# Variable-range hopping along a leaky dislocation

## Problem

A dislocation threads the barrier under a Schottky gate in a gallium nitride device. Model it as a line of localised states with localisation length $a$ and constant density of states $g$ per unit length and energy.

(a) Show by optimising a typical hop that the low-bias conductance of a short segment varies as $\exp[-(T_0/T)^{1/2}]$ with $T_0=8/(k_\mathrm{B}ga)$.

(b) Show why the segment must be short.

(c) Evaluate the effect of a decoration that doubles $g$, at 300 K.

## Premises and conventions

1. Wavefunction amplitudes decay as $\exp(-|x|/a)$, so tunnelling over a distance $r$ contributes the factor $\exp(-2r/a)$.
2. Energies $\varepsilon$ are measured from the Fermi level. The conductance between states $i$ and $j$ is $G_{ij}=G_1\exp(-\xi_{ij})$, with
$$\xi_{ij}=\frac{2|x_i-x_j|}{a}+\frac{E_{ij}}{k_\mathrm{B}T},\qquad E_{ij}=\frac{|\varepsilon_i|+|\varepsilon_j|+|\varepsilon_i-\varepsilon_j|}{2}.$$
The prefactor $G_1$ is the same for all links.
3. The states are placed independently (a Poisson distribution) in position and energy. The density $g$ is constant over the energies used.
4. A typical link in a band of states has the mean spacing of that band and the largest energy cost that the band permits. The band width is chosen to minimise the exponent of this link.
5. The segment, of length $L$, has no blocking gap. Its current passes through a series of links that all have the typical exponent.

## Solution to (a)

**Step 1: relate distance to energy.** Take a band of total width $W$ that contains the Fermi level. If $\varepsilon_i$ and $\varepsilon_j$ have the same sign, $E_{ij}$ is the larger of $|\varepsilon_i|$ and $|\varepsilon_j|$. If they have opposite signs, $E_{ij}=|\varepsilon_i-\varepsilon_j|$. In both cases $E_{ij}\le W$, with equality when the two states lie at opposite edges of the band.

The band holds $gW$ states per unit length, so its mean spacing $r$ satisfies
$$g\,r\,W=1,\qquad W=\frac{1}{gr}.$$
A narrow band lowers the energy cost but lengthens the hop.

**Step 2: write the exponent of the typical link.** By premise 4,
$$\xi(r)=\frac{2r}{a}+\frac{1}{g\,r\,k_\mathrm{B}T}.$$

**Step 3: minimise.** The derivative vanishes when
$$\frac{d\xi}{dr}=\frac{2}{a}-\frac{1}{g\,k_\mathrm{B}T\,r^2}=0
\quad\Rightarrow\quad
r_*=\sqrt{\frac{a}{2g\,k_\mathrm{B}T}}.$$
The second derivative, $2/(g\,k_\mathrm{B}T\,r^3)$, is positive for every $r>0$, so this stationary point is the minimum. The corresponding band width is
$$W_*=\frac{1}{gr_*}=\sqrt{\frac{2k_\mathrm{B}T}{ga}}.$$

**Step 4: evaluate the minimum.** The stationarity condition, multiplied by $r_*$, says that the two terms of $\xi$ are equal. Hence
$$\xi_*=\frac{4r_*}{a}=\sqrt{\frac{8}{g\,a\,k_\mathrm{B}T}}=\left(\frac{T_0}{T}\right)^{1/2},\qquad
\boxed{T_0=\frac{8}{k_\mathrm{B}\,g\,a}}.$$

The factor 8 belongs to the counting convention $grW=1$. If the convention were $grW=C$, the second term of $\xi$ would be multiplied by $C$, and the same minimisation would give $T_0=8C/(k_\mathrm{B}ga)$.

**Step 5: add the links in series.** The segment has $N=L/r_*$ typical links, each of resistance $e^{\xi_*}/G_1$. Therefore
$$\boxed{G=\frac{G_1r_*}{L}\exp\left[-\left(\frac{T_0}{T}\right)^{1/2}\right]}.$$
The stated proportionality refers to the exponential factor at fixed prefactor. The length $r_*$ in the prefactor varies as $T^{-1/2}$.

## Solution to (b)

**Step 6: construct a gap.** Put $x=0$ at a chosen point of the line. Suppose that no state lies in the rhombus
$$\frac{4|x|}{a}+\frac{|\varepsilon|}{k_\mathrm{B}T}<v.$$
Let $i$ lie to the left of the point and $j$ to the right, so that $|x_i-x_j|=|x_i|+|x_j|$. Dropping the non-negative term $|\varepsilon_i-\varepsilon_j|/(2k_\mathrm{B}T)$ gives
$$\xi_{ij}\ge\frac12\left(\frac{4|x_i|}{a}+\frac{|\varepsilon_i|}{k_\mathrm{B}T}\right)+\frac12\left(\frac{4|x_j|}{a}+\frac{|\varepsilon_j|}{k_\mathrm{B}T}\right)\ge v.$$
Every link across the point then has an exponent of at least $v$.

**Step 7: find its probability.** The rhombus has half-axes $av/4$ in position and $k_\mathrm{B}Tv$ in energy. Its area is twice their product, $a\,k_\mathrm{B}T\,v^2/2$. The mean number of states inside is
$$n=\frac{g\,a\,k_\mathrm{B}T\,v^2}{2}=\frac{4v^2T}{T_0},$$
and the Poisson probability that it is empty is $p=e^{-n}$.

**Step 8: let the segment grow.** Each rhombus occupies a length $av/2$, so $M=\lfloor 2L/(av)\rfloor$ disjoint ones fit into the segment. Their occupations are independent. The probability $P$ of at least one gap of strength $v$ obeys
$$P\ge 1-(1-p)^M.$$
At fixed $v>\xi_*$ the right-hand side tends to 1 as $L\to\infty$. Premise 5 therefore cannot hold for arbitrarily long segments, and the result of part (a) is restricted to segments without such gaps.

A useful test strength is $v=\xi_*+\ln N$. Since $e^v=Ne^{\xi_*}$, a single link of this exponent has the resistance of the whole chain of typical links.

## Solution to (c)

The model line has an assumed localisation length $a=$ 1 nm and, before decoration, an assumed density of states $g=$ 2 per electronvolt and nanometre. The density is assumed constant within 0.5 eV on either side of the Fermi level. The assumed segment length is 30 nm. Decoration is assumed to double $g$ and to leave $a$, $L$ and $G_1$ unchanged.

The formulas of parts (a) and (b) give:

| Quantity | Before decoration | After decoration |
|---|---:|---:|
| $g$ (1/(eV nm)) | 2 | 4 |
| $T_0$ (K) | 4.64 × 10⁴ | 2.32 × 10⁴ |
| $\xi_*$ | 12.4 | 8.80 |
| $r_*$ (nm) | 3.11 | 2.20 |
| $W_*$ (eV) | 0.161 | 0.114 |
| $N=L/r_*$ | 9.65 | 13.6 |
| Lower bound on $P$ at $v=\xi_*+\ln N$ | 0.0148 | 0.00596 |

Both lower bounds on $P$ are below one twentieth. They do not prove that a gap is absent, which remains premise 5. The energies reached by the test rhombi, $k_\mathrm{B}Tv$, lie within the assumed range of constant $g$.

Doubling $g$ halves $T_0$, so it divides both $\xi_*$ and $r_*$ by $\sqrt2$. With the prefactor from Step 5, the conductance ratio is
$$\frac{G_\mathrm{after}}{G_\mathrm{before}}=\frac{1}{\sqrt2}\exp\left[\left(1-\frac{1}{\sqrt2}\right)\xi_{*,\mathrm{before}}\right].$$

Its value is 27.0. The exponential factor alone rises by a factor of 38.2, while the shorter hops require more links in series and reduce the gain by $\sqrt2$.

The mean spacing $r$ is varied in the plot of the typical link's exponent $\xi(r)$, with $T=$ 300 K and $a=$ 1 nm held fixed, for $g=$ 2 and 4 per electronvolt and nanometre. Doubling $g$ moves the minimum to a shorter hop and lowers it from 12.4 to 8.80. At large $r$ the two curves approach each other, because the tunnelling term $2r/a$ does not depend on $g$.

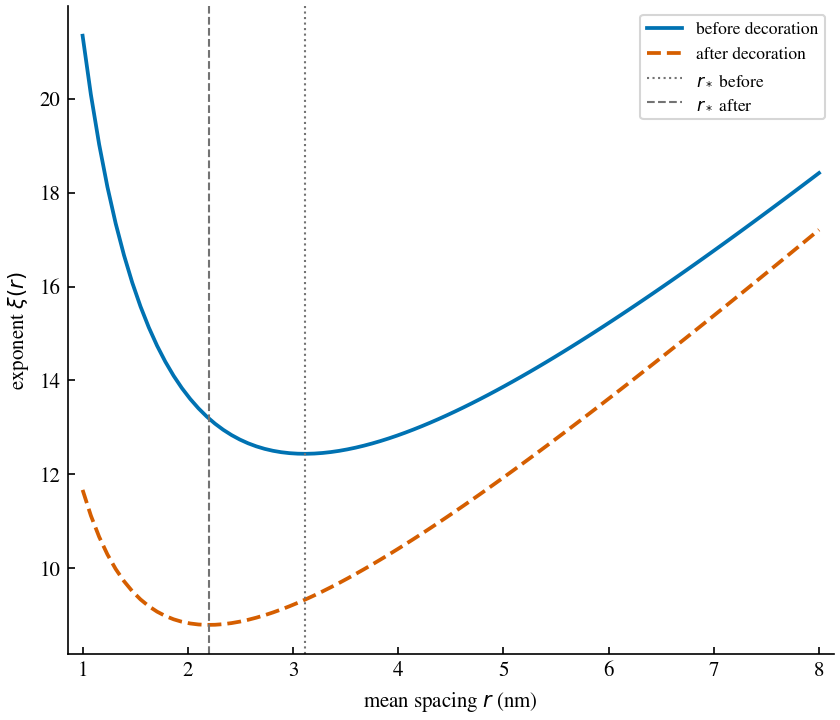

**Answer:** in this model, doubling the density of states at 300 K lowers $T_0$ from 4.64 × 10⁴ K to 2.32 × 10⁴ K and multiplies the leakage conductance of the segment by 27.0.